\section{Pulse selectivity from unequal induction times}

\subsection{Premises and conventions}

Two oxide films, labelled $i=1,2$, are exposed together to a train of $N$ identical pulses of hydrogen fluoride vapour. Each pulse lasts a time $t_{\mathrm p}>0$ and is followed by a purge. Let $\tau$ be the time since the start of the current pulse, and let $v_i(\tau)$ be the thickness that film $i$ loses per unit time, measured along the film normal. The derivation rests on four premises.

\begin{enumerate}
\item \emph{Induction and steady rate.} Within a pulse, film $i$ loses no thickness until its induction time $t_i$ has passed. From then until the pulse ends it etches at the constant rate $r_i>0$. The films are numbered so that $0\le t_1<t_2$. The order of $r_1$ and $r_2$ is left free.
\item \emph{No removal in the purge.} Etching stops when the pulse ends.
\item \emph{Full reset.} Each purge returns both surfaces to the state that the first pulse met. Each film is uniform through its depth, so the same $r_i$ and $t_i$ apply in every pulse, whatever thickness has already been removed.
\item \emph{Films not consumed.} The initial thickness $h_i$ is at least as large as the total thickness removed from film $i$.
\end{enumerate}

Let $D_i$ be the thickness removed from film $i$ by the whole train. The selectivity for film 1 over film 2 is defined as
\begin{equation}
S=\frac{D_1}{D_2}\qquad (D_2>0).
\label{eq:def}
\end{equation}
If $D_1>0$ and $D_2=0$, the convention is $S=\infty$. If both thicknesses vanish, $S$ is undefined.

\subsection{Thickness removed by one pulse and by the train}

Premise 1 gives the rate within a pulse,
\begin{equation}
v_i(\tau)=\left\{
\begin{array}{ll}
0, & 0\le\tau<t_i,\\
r_i, & t_i\le\tau\le t_{\mathrm p}.
\end{array}\right.
\label{eq:rate}
\end{equation}
The second line applies if the pulse reaches the induction time. By premise 2 the purge adds nothing, so the thickness removed per cycle is the integral of the rate over the pulse. For $t_{\mathrm p}\le t_i$ the integrand vanishes, except possibly at the single instant $\tau=t_i$, which contributes nothing to the integral. For $t_{\mathrm p}>t_i$ the integral is split at $t_i$:
\begin{equation}
d_i=\int_0^{t_i}0\,d\tau+\int_{t_i}^{t_{\mathrm p}}r_i\,d\tau
=r_i(t_{\mathrm p}-t_i).
\label{eq:split}
\end{equation}
Both cases are contained in
\begin{equation}
d_i(t_{\mathrm p})=r_i\max(0,\;t_{\mathrm p}-t_i).
\label{eq:depth}
\end{equation}

By premise 3 every pulse starts from the same state and follows the same rate law. Premise 4 ensures that material remains for it to act on. The $N$ pulses therefore contribute equal amounts:
\begin{equation}
D_i=\sum_{n=1}^{N}d_i(t_{\mathrm p})=N\,r_i\max(0,\;t_{\mathrm p}-t_i).
\label{eq:train}
\end{equation}
The induction time is subtracted once per pulse, hence $N$ times in the train.

\subsection{Selectivity in the three ranges of pulse length}

The ordering $t_1<t_2$ divides the pulse lengths into three ranges.

For $t_{\mathrm p}\le t_1$, Eq.~(\ref{eq:train}) gives $D_1=D_2=0$. Neither film is etched and the selectivity is undefined.

For $t_1<t_{\mathrm p}\le t_2$, it gives $D_1=Nr_1(t_{\mathrm p}-t_1)>0$ and $D_2=0$. Film 1 is etched while film 2 is still in its induction period at the end of each pulse. By the stated convention, $S=\infty$.

For $t_{\mathrm p}>t_2$, both thicknesses are positive. The common factor $N$ cancels in Eq.~(\ref{eq:def}). The result is
\begin{equation}
S(t_{\mathrm p})=
\left\{
\begin{array}{ll}
\infty, & t_1<t_{\mathrm p}\le t_2,\\[4pt]
\displaystyle\frac{r_1(t_{\mathrm p}-t_1)}{r_2(t_{\mathrm p}-t_2)},
& t_{\mathrm p}>t_2.
\end{array}\right.
\label{eq:main}
\end{equation}
The selectivity does not depend on the number of pulses, as long as premise 4 holds.

\subsection{Short-pulse and long-pulse behaviour}

For $t_{\mathrm p}>t_2$, write $t_{\mathrm p}-t_1=(t_{\mathrm p}-t_2)+(t_2-t_1)$ in the numerator of Eq.~(\ref{eq:main}). Division by $t_{\mathrm p}-t_2$ gives
\begin{equation}
S(t_{\mathrm p})=\frac{r_1}{r_2}\left[1+\frac{t_2-t_1}{t_{\mathrm p}-t_2}\right].
\label{eq:excess}
\end{equation}
The first factor is the ratio of steady rates. The bracket contains the effect of the unequal induction times and exceeds 1, because $t_2>t_1$. Hence $S>r_1/r_2$ at every finite pulse length in this range.

Differentiation of Eq.~(\ref{eq:excess}) gives
\begin{equation}
\frac{dS}{dt_{\mathrm p}}=-\frac{r_1}{r_2}\,
\frac{t_2-t_1}{(t_{\mathrm p}-t_2)^2}<0 ,
\label{eq:slope}
\end{equation}
so the selectivity falls strictly as the pulse is lengthened. The fraction in Eq.~(\ref{eq:excess}) grows without bound as $t_{\mathrm p}$ approaches $t_2$ from above, and it vanishes as $t_{\mathrm p}\to\infty$:
\begin{equation}
\lim_{t_{\mathrm p}\to t_2^+}S=\infty,\qquad
\lim_{t_{\mathrm p}\to\infty}S=\frac{r_1}{r_2}.
\label{eq:limits}
\end{equation}
The first limit joins the two lines of Eq.~(\ref{eq:main}). In the second, the initial thicknesses are taken large enough for premise 4 to hold at each pulse length.

\subsection{Contribution of the reset}

The pulse train is now compared with one uninterrupted exposure that removes the same thickness of film 1. Let $t_{\mathrm p}>t_2$ and $N\ge2$. An uninterrupted exposure of length $T$ passes through each induction period once. Equal removal of film 1 requires
\begin{equation}
r_1(T-t_1)=N r_1(t_{\mathrm p}-t_1)
\quad\Longrightarrow\quad
T=t_1+N(t_{\mathrm p}-t_1).
\label{eq:T}
\end{equation}
Since $T-t_{\mathrm p}=(N-1)(t_{\mathrm p}-t_1)>0$, it follows that $T>t_{\mathrm p}>t_2$, and film 2 is etched as well. Its loss is
\begin{equation}
D_2^{\mathrm{cont}}=r_2(T-t_2)
=r_2\left[N(t_{\mathrm p}-t_1)-(t_2-t_1)\right].
\label{eq:cont}
\end{equation}
Subtraction of the pulsed loss $D_2=Nr_2(t_{\mathrm p}-t_2)$ gives
\begin{equation}
D_2^{\mathrm{cont}}-D_2=(N-1)\,r_2\,(t_2-t_1)>0 .
\label{eq:saving}
\end{equation}
Each of the $N-1$ resets between pulses therefore saves a thickness $r_2(t_2-t_1)$ of film 2. For $t_1>0$ the price is a longer total exposure to vapour:
\begin{equation}
Nt_{\mathrm p}-T=(N-1)\,t_1 .
\label{eq:price}
\end{equation}
This is the induction time of film 1, spent again after each reset. Purge times come in addition.

\subsection{Pulse length for a prescribed selectivity}

Let a finite selectivity $S^*>r_1/r_2$ be required. Setting Eq.~(\ref{eq:excess}) equal to $S^*$ and multiplying by $r_2$ gives
\begin{equation}
S^*r_2-r_1=\frac{r_1(t_2-t_1)}{t_{\mathrm p}-t_2}.
\label{eq:step}
\end{equation}
The left side is positive by the choice of $S^*$, so the equation can be solved for the pulse length:
\begin{equation}
t_{\mathrm p}^*=t_2+\frac{r_1(t_2-t_1)}{S^*r_2-r_1}.
\label{eq:target}
\end{equation}
Because $S$ decreases strictly, this solution is unique, and every pulse length with $t_1<t_{\mathrm p}\le t_{\mathrm p}^*$ gives a selectivity of at least $S^*$.

If $r_1<r_2$, the value $S^*=1$ is admissible in Eq.~(\ref{eq:target}). Pulses with $t_1<t_{\mathrm p}<t_2+r_1(t_2-t_1)/(r_2-r_1)$ then remove more of film 1 than of film 2, although film 1 has the lower steady rate. The unequal induction times reverse the order set by the rates.

\subsection{Residual removal during induction}

The infinite value in Eq.~(\ref{eq:main}) follows from the premise that film 2 loses nothing before $t_2$. To see what replaces it, let film 2 etch at the reduced rate $\kappa r_2$ for $\tau<t_2$, with $0<\kappa<1$, and at $r_2$ afterwards. All other premises are kept, including zero removal of film 1 before $t_1$. Integration of the modified rate gives
\begin{equation}
d_2=\left\{
\begin{array}{ll}
\kappa r_2t_{\mathrm p}, & t_{\mathrm p}\le t_2,\\
r_2(t_{\mathrm p}-t_2+\kappa t_2), & t_{\mathrm p}>t_2 ,
\end{array}\right.
\label{eq:leakdepth}
\end{equation}
and the selectivity for $t_{\mathrm p}>t_1$ becomes
\begin{equation}
S_\kappa=\left\{
\begin{array}{ll}
\displaystyle\frac{r_1(t_{\mathrm p}-t_1)}{\kappa r_2t_{\mathrm p}},
& t_1<t_{\mathrm p}\le t_2,\\[10pt]
\displaystyle\frac{r_1(t_{\mathrm p}-t_1)}{r_2(t_{\mathrm p}-t_2+\kappa t_2)},
& t_{\mathrm p}>t_2 .
\end{array}\right.
\label{eq:leak}
\end{equation}
The two lines agree at $t_{\mathrm p}=t_2$. Their derivatives are
\begin{equation}
\frac{dS_\kappa}{dt_{\mathrm p}}=\left\{
\begin{array}{ll}
\displaystyle\frac{r_1t_1}{\kappa r_2t_{\mathrm p}^2},
& t_1<t_{\mathrm p}<t_2,\\[10pt]
\displaystyle-\frac{r_1[(1-\kappa)t_2-t_1]}{r_2(t_{\mathrm p}-t_2+\kappa t_2)^2},
& t_{\mathrm p}>t_2 .
\end{array}\right.
\label{eq:leakslope}
\end{equation}
Let $0<t_1<(1-\kappa)t_2$. The first derivative is then positive and the second negative. The selectivity has its maximum at $t_{\mathrm p}=t_2$, with the value
\begin{equation}
S_{\kappa,\max}=\frac{r_1}{\kappa r_2}\left(1-\frac{t_1}{t_2}\right).
\label{eq:max}
\end{equation}
As $\kappa\to0$ at fixed pulse length, the first line of Eq.~(\ref{eq:leak}) diverges and the second tends to the finite expression in Eq.~(\ref{eq:main}). The ideal result is thus recovered in both ranges.

\subsection{Numerical illustration: phosphosilicate glass against thermal oxide}

Consider a model pair in which film 1 represents phosphosilicate glass and film 2 represents thermal oxide. The assumed steady rates are $r_1=2$ nm/s and $r_2=0.5$ nm/s, and the assumed induction times are $t_1=2$ s and $t_2=10$ s. The initial thicknesses are set to $h_1=500$ nm and $h_2=100$ nm. The numbers that follow belong to this model.

The ratio of steady rates is $r_1/r_2=4$. Equations~(\ref{eq:depth}) and (\ref{eq:main}) give, for a single pulse of three different lengths:

\begin{center}
\begin{tabular}{cccc}
\hline
$t_{\mathrm p}$ (s) & $d_1$ (nm) & $d_2$ (nm) & $S$\\
\hline
8 & 12 & 0 & $\infty$\\
12 & 20 & 1 & 20\\
60 & 116 & 25 & 4.64\\
\hline
\end{tabular}
\end{center}

The shortest pulse ends between the two induction times and etches the phosphosilicate glass alone. The longest brings the selectivity closest to the ratio of steady rates, as Eq.~(\ref{eq:slope}) requires.

Now let $N=10$ pulses of 12 s be applied, with a full reset after each. They remove
\begin{equation}
D_1=200\ \mathrm{nm},\qquad
D_2=10\ \mathrm{nm}.
\label{eq:numtrain}
\end{equation}
Both values are below the initial thicknesses, so premise 4 is met. By Eq.~(\ref{eq:T}), an uninterrupted exposure needs $T=102$ s to remove the same thickness of phosphosilicate glass. It removes 46 nm of thermal oxide, which corresponds to a selectivity of 4.35. The 9 resets between pulses save 36 nm of thermal oxide, in agreement with Eq.~(\ref{eq:saving}), and cost 18 s of additional exposure.

For a required selectivity $S^*=50$, Eq.~(\ref{eq:target}) gives a longest admissible pulse of $t_{\mathrm p}^*=10.70$ s.

Finally, let the thermal oxide etch during its induction period at an assumed fraction $\kappa=0.01$ of its steady rate. Equation~(\ref{eq:max}) then replaces the infinite selectivity by a maximum of 320, reached at $t_{\mathrm p}=10$ s. At $t_{\mathrm p}=12$ s, Eq.~(\ref{eq:leak}) gives 19.0, compared with 20 for $\kappa=0$.

The plot below shows the selectivity for $t_{\mathrm p}>t_2$ against the excess $t_{\mathrm p}-t_2$ for four values of $\kappa$, with $r_1=2$ nm/s, $r_2=0.5$ nm/s, $t_1=2$ s and $t_2=10$ s held fixed. As the excess shrinks, the ideal curve $\kappa=0$ keeps rising, whereas residual etching makes the others level off towards the maximum of Eq.~(\ref{eq:max}), which is lower for larger $\kappa$. For long pulses all four curves approach the ratio of steady rates.

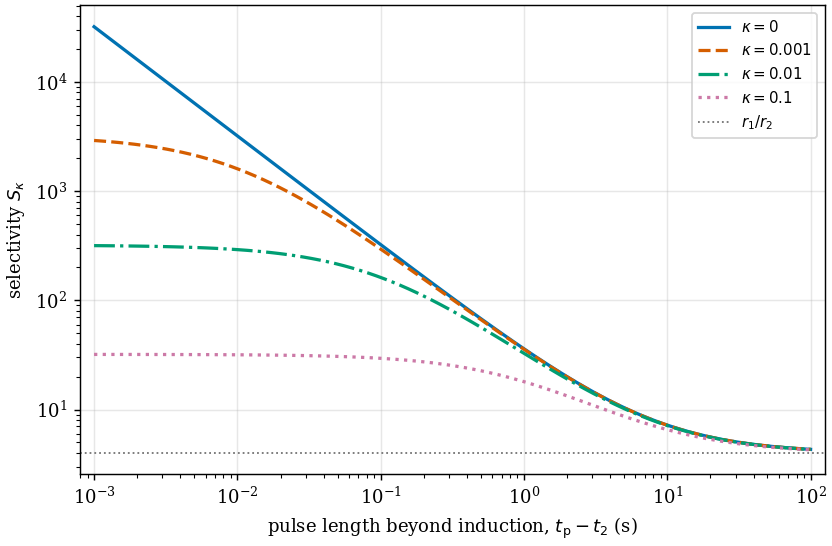

